# Thole damping: from a smeared charge to the polarisability of N₂

Two polarisable sites in a force field drive each other through their dipole fields. With point dipoles this coupling grows without bound as the sites approach. The problems below replace the point source by a smeared charge, derive the damped dipole tensor, and apply it to a model of the process gas N₂.

**Conventions.** Polarisabilities $\alpha$ are volumes, so an isolated site in a field $\mathbf E$ carries the dipole $\mathbf p=4\pi\varepsilon_0\alpha\mathbf E$. The vector $\mathbf r$ runs from the source to the field point, and $r=|\mathbf r|$. For sites A and B,

$$s=(\alpha_A\alpha_B)^{1/6},\qquad u=\frac{r}{s},\qquad x=a u^3,$$

where $a>0$ is the dimensionless damping parameter. Since $\alpha$ is a volume, $s$ is a length and $s^3=\sqrt{\alpha_A\alpha_B}$. The dipole tensor $\mathbf T$ is defined by the field of a dipole, $\mathbf E=\mathbf T\mathbf p/(4\pi\varepsilon_0)$.

## Problem 1: The field of the smeared charge

A charge $q$ is spread with the density $q\,\rho(u)/s^3$, where

$$\rho(u)=\frac{3a}{4\pi}e^{-au^3}.$$

Show that the total charge is $q$ and find the field at distance $r$.

### Solution

The volume element is $4\pi r^2\,dr=s^3\,4\pi u^2\,du$, so the factor $s^3$ cancels. The fraction of the charge inside radius $r$ is

$$\lambda_3=\int_0^u 4\pi v^2\rho(v)\,dv=\int_0^u 3a v^2e^{-av^3}\,dv=1-e^{-au^3}.$$

It tends to 1 as $u\to\infty$, so the total charge is $q$.

The density is spherically symmetric. By Gauss's law, the field at $r$ is that of the enclosed charge placed at the centre:

$$\mathbf E=\frac{q}{4\pi\varepsilon_0}\mathbf F,\qquad \mathbf F=\lambda_3\frac{\mathbf r}{r^3}.$$

For small $u$, $\lambda_3=au^3+\dots$, and therefore $\mathbf F\to a\mathbf r/s^3$. The field vanishes linearly at the centre, where a point charge would give a divergence.

## Problem 2: The damped dipole tensor

Build a dipole from two smeared charges $\pm q$ and derive $\mathbf T$.

### Solution

Place $+q$ at $\boldsymbol\delta/2$ and $-q$ at $-\boldsymbol\delta/2$. Let $\boldsymbol\delta\to0$ with $\mathbf p=q\boldsymbol\delta$ held fixed. The field is

$$\mathbf E=\frac{q}{4\pi\varepsilon_0}\left[\mathbf F(\mathbf r-\boldsymbol\delta/2)-\mathbf F(\mathbf r+\boldsymbol\delta/2)\right]\;\to\;-\frac{(\mathbf p\cdot\nabla)\mathbf F}{4\pi\varepsilon_0}.$$

Comparison with the definition of $\mathbf T$ gives $T_{ij}=-\partial_jF_i$. The product rule then yields

$$T_{ij}=-\frac{\lambda_3}{r^3}\delta_{ij}-\frac{r_ir_j}{r}\frac{d}{dr}\!\left(\frac{\lambda_3}{r^3}\right)
=-\frac{\lambda_3}{r^3}\delta_{ij}+\frac{r_ir_j}{r^5}\left(3\lambda_3-r\frac{d\lambda_3}{dr}\right).$$

From $\lambda_3=1-e^{-au^3}$ follows $r\,d\lambda_3/dr=3au^3e^{-au^3}$. The last bracket is therefore $3\lambda_5$ with

$$\lambda_5=\lambda_3-au^3e^{-au^3}=1-(1+au^3)e^{-au^3}.$$

The damped tensor is

$$\boxed{\;\mathbf T=3\lambda_5\frac{\mathbf r\mathbf r^{\mathsf T}}{r^5}-\lambda_3\frac{\mathbf I}{r^3}\;}$$

The two damping factors differ because the second derivative also acts on the enclosed charge.

**Trace check.** The trace of $\mathbf T$ is $-\nabla\cdot\mathbf F$, which Gauss's law sets to $-4\pi\rho/s^3$. The boxed tensor gives

$$\operatorname{tr}\mathbf T=\frac{3(\lambda_5-\lambda_3)}{r^3}=-\frac{3a}{s^3}e^{-au^3}=-\frac{4\pi\rho(u)}{s^3},$$

in agreement. Inside the smeared charge the tensor is thus not traceless.

## Problem 3: Components along and across the axis, and their limits

Find the eigenvalues of $\mathbf T$ and their values as $r\to0$ and $r\to\infty$.

### Solution

A dipole parallel to $\mathbf r$ meets the eigenvalue $T_\parallel=(3\lambda_5-\lambda_3)/r^3$. A dipole perpendicular to $\mathbf r$ meets $T_\perp=-\lambda_3/r^3$. Inserting the damping factors and using $r^3=s^3x/a$,

$$s^3T_\parallel=a\,g(x),\qquad g(x)=\frac{2-(2+3x)e^{-x}}{x},$$

$$s^3T_\perp=-a\,f(x),\qquad f(x)=\frac{1-e^{-x}}{x}.$$

**Large distance.** The exponentials vanish as $x\to\infty$. The components approach the point-dipole forms $T_\parallel\to2/r^3$ and $T_\perp\to-1/r^3$.

**Small distance.** Expanding the exponentials gives

$$g(x)=-1+2x+\dots,\qquad f(x)=1-\frac{x}{2}+\dots$$

Both eigenvalues therefore reach the same limit:

$$\mathbf T\to-\frac{a}{s^3}\mathbf I\qquad(r\to0).$$

The dependence on direction disappears because $\lambda_5$ starts with $x^2/2$, so that $\lambda_5/r^3\to0$, while $\lambda_3/r^3\to a/s^3$.

**Change of sign.** $T_\parallel$ is negative at small $r$ and positive at large $r$. It is zero where $(2+3x)e^{-x}=2$. The left side starts at 2, has the derivative $(1-3x)e^{-x}$, rises until $x=1/3$, and then falls towards zero. There is thus one positive root, $x_0=$ 0.763.

## Problem 4: Two equal sites in a uniform field

Two sites with the same $\alpha$ sit a distance $R$ apart in a uniform field $\mathbf E_0$. Each site responds to $\mathbf E_0$ plus the damped dipole field of its partner, evaluated at its own centre. Find the polarisability of the pair and its limit as $R\to0$.

### Solution

The tensor is even in $\mathbf r$, so the same $\mathbf T$ serves in both directions:

$$\mathbf p_A=4\pi\varepsilon_0\alpha\mathbf E_0+\alpha\mathbf T\mathbf p_B,\qquad
\mathbf p_B=4\pi\varepsilon_0\alpha\mathbf E_0+\alpha\mathbf T\mathbf p_A.$$

Take $\mathbf E_0$ along an eigenvector of $\mathbf T$ with eigenvalue $t$. If $1\pm\alpha t\neq0$, the equations have one solution, and exchange symmetry makes the two dipoles equal:

$$p=\frac{4\pi\varepsilon_0\alpha E_0}{1-\alpha t}.$$

The pair carries $2p$. For equal sites $s^3=\alpha$, so Problem 3 gives $\alpha T_\parallel=a g$ and $\alpha T_\perp=-af$. Hence

$$\alpha_\parallel=\frac{2\alpha}{1-a\,g(x)},\qquad
\alpha_\perp=\frac{2\alpha}{1+a\,f(x)},\qquad x=\frac{aR^3}{\alpha}.$$

As $R\to0$, $g\to-1$ and $f\to1$. Both components reach the finite value

$$\boxed{\;\alpha_\parallel,\ \alpha_\perp\;\to\;\frac{2\alpha}{1+a}\;}$$

As $R\to\infty$, $g$ and $f$ vanish and the pair polarisability becomes $2\alpha$, the sum of two isolated sites.

## Problem 5: Which damping keeps the pair stable?

A finite response to a uniform field tests the motion in which both dipoles are equal. Find the condition on $a$ under which every motion of the two dipoles is stable at every $R\ge0$. Compare with point dipoles.

### Solution

The equations of Problem 4 are the stationarity conditions of the energy

$$U=\frac{1}{4\pi\varepsilon_0}\left[\frac{p_A^2+p_B^2}{2\alpha}-\mathbf p_A\cdot\mathbf T\mathbf p_B\right]-\mathbf E_0\cdot(\mathbf p_A+\mathbf p_B).$$

Along one eigenvector of $\mathbf T$, set $p_\pm=(p_A\pm p_B)/\sqrt2$. The square bracket becomes

$$\frac{(1-\alpha t)\,p_+^2+(1+\alpha t)\,p_-^2}{2\alpha}.$$

The energy has a unique minimum if $|\alpha t|<1$ for both eigenvalues. This calls for bounds on $f$ and $g$ at $x>0$.

- **Bound on $f$.** From $0<1-e^{-x}<x$ follows $0<f<1$.
- **Lower bound on $g$.** The claim $g>-1$ is equivalent to $(2+x)e^x>2+3x$. Since $e^x>1+x$, the left side exceeds $(2+x)(1+x)=2+3x+x^2$, which proves it.
- **Upper bound on $g$.** The claim $g<1$ is equivalent to $(2-x)e^x<2+3x$. The series of the left side is
$$(2-x)e^x=2+x+\sum_{n\ge3}\frac{2-n}{n!}x^n.$$
Every term of the sum is negative, so the left side is below $2+x$, which proves the claim.

Thus $|\alpha t|<a$ at every $R>0$, and $|\alpha t|=a$ at $R=0$. The condition for stability at all separations is

$$0<a<1.$$

It is also necessary. At $R=0$ the coefficient of $p_-^2$ is proportional to $1-a$, which is not positive for $a\ge1$. The unstable motion then has opposite dipoles on the two sites, and a uniform field does not excite it.

**Ordering of the components.** Adding the two functions gives $g+f=3\lambda_5/x$. This is positive for $x>0$, because $e^x>1+x$. With $0<a<1$ both denominators in Problem 4 are positive, and the one for $\alpha_\parallel$ is the smaller. Therefore $\alpha_\parallel>\alpha_\perp$ at every $R>0$.

**Point dipoles.** With $\lambda_3=\lambda_5=1$ the parallel component is

$$\alpha_\parallel^{\text{point}}=\frac{2\alpha}{1-2\alpha/R^3}.$$

It diverges at $R=(2\alpha)^{1/3}$ and is negative at smaller $R$. There the coefficient of $p_+^2$ is negative, so the stationary point is not a minimum of the energy.

## Problem 6: A model N₂ molecule

Represent N₂ by two equal sites at the nuclei. The model uses an assumed site polarisability $\alpha=$ 1 Å³, an assumed bond length $R=$ 1.1 Å and an assumed damping parameter $a=$ 0.5. Find the polarisability along and across the bond, its orientational mean, and the dipole induced by a field of 1 V/nm along the bond.

### Solution

**Step 1: check the undamped model.** The point-dipole divergence lies at $(2\alpha)^{1/3}=$ 1.26 Å. The bond is shorter, so point dipoles give a negative parallel polarisability, −3.98 Å³. This parameter set needs damping.

**Step 2: evaluate the damping.** The value of $a$ satisfies $0<a<1$, so the damped pair is stable. The scaled variable and the damping factors are

- $x=aR^3/\alpha=$ 0.665
- $\lambda_3=1-e^{-x}=$ 0.486
- $\lambda_5=1-(1+x)e^{-x}=$ 0.144

**Step 3: find the couplings.** With $s^3=\alpha$,

- $\alpha T_\parallel=a\,g(x)=$ −0.0408
- $\alpha T_\perp=-a\,f(x)=$ −0.365

Both are negative: in either orientation the partner's field opposes the applied field. For the parallel case this follows from Problem 3. The sign change lies at $R_0=(x_0\alpha/a)^{1/3}=$ 1.15 Å, beyond the bond length.

**Step 4: obtain the molecular polarisability.**

- Along the bond: $\alpha_\parallel=$ 1.92 Å³
- Across the bond: $\alpha_\perp=$ 1.47 Å³
- Orientational mean: $(\alpha_\parallel+2\alpha_\perp)/3=$ 1.62 Å³

Both components are below the sum of the isolated sites, $2\alpha=$ 2 Å³. They are above the coincident-site limit $2\alpha/(1+a)=$ 1.33 Å³.

**Step 5: obtain the induced dipole.** For the field along the bond,

$$p=4\pi\varepsilon_0\alpha_\parallel E_0,$$

which gives 0.0641 D. Each site carries half of it.

**Step 6: vary the separation.** Keeping $\alpha$ and $a$ fixed shows how the damped pair connects its two limits. All polarisabilities are in Å³.

| $R$ (Å) | $\alpha_\parallel$, damped | $\alpha_\perp$, damped | $\alpha_\parallel$, point dipoles |
|---:|---:|---:|---:|
| 0.5 | 1.39 | 1.35 | −0.133 |
| 1.1 | 1.92 | 1.47 | −3.98 |
| 2 | 2.56 | 1.78 | 2.67 |

In the first two rows the point-dipole result is negative, while the damped components stay positive. In the last row $R$ exceeds $R_0$, so the parallel coupling is positive and $\alpha_\parallel$ exceeds $2\alpha$. These values belong to the model with its assumed parameters. The finite limit $2\alpha/(1+a)$ holds for any two equal sites with this smeared charge and $0<a<1$.

The pair polarisability along and across the axis is plotted against the separation $R$, with $\alpha=$ 1 Å³ and $a=$ 0.5 held fixed. Both components start from $2\alpha/(1+a)$ at small $R$ and approach $2\alpha$ at large $R$. The perpendicular component stays below $2\alpha$, while the parallel one crosses it at $R_0=$ 1.15 Å, passes through a maximum and then approaches $2\alpha$ from above.

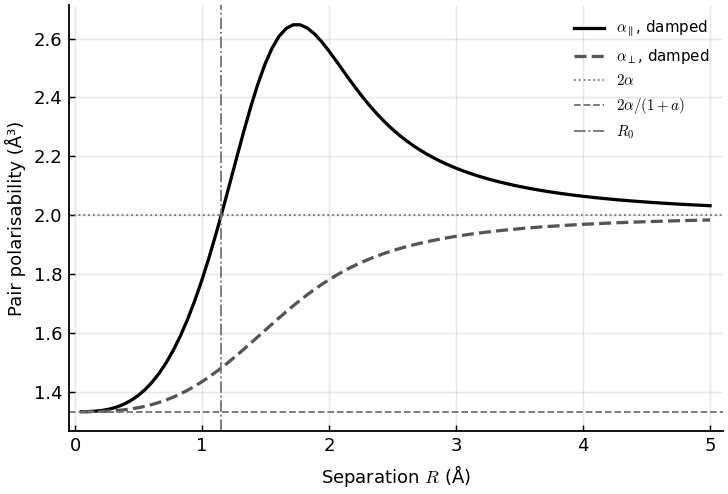

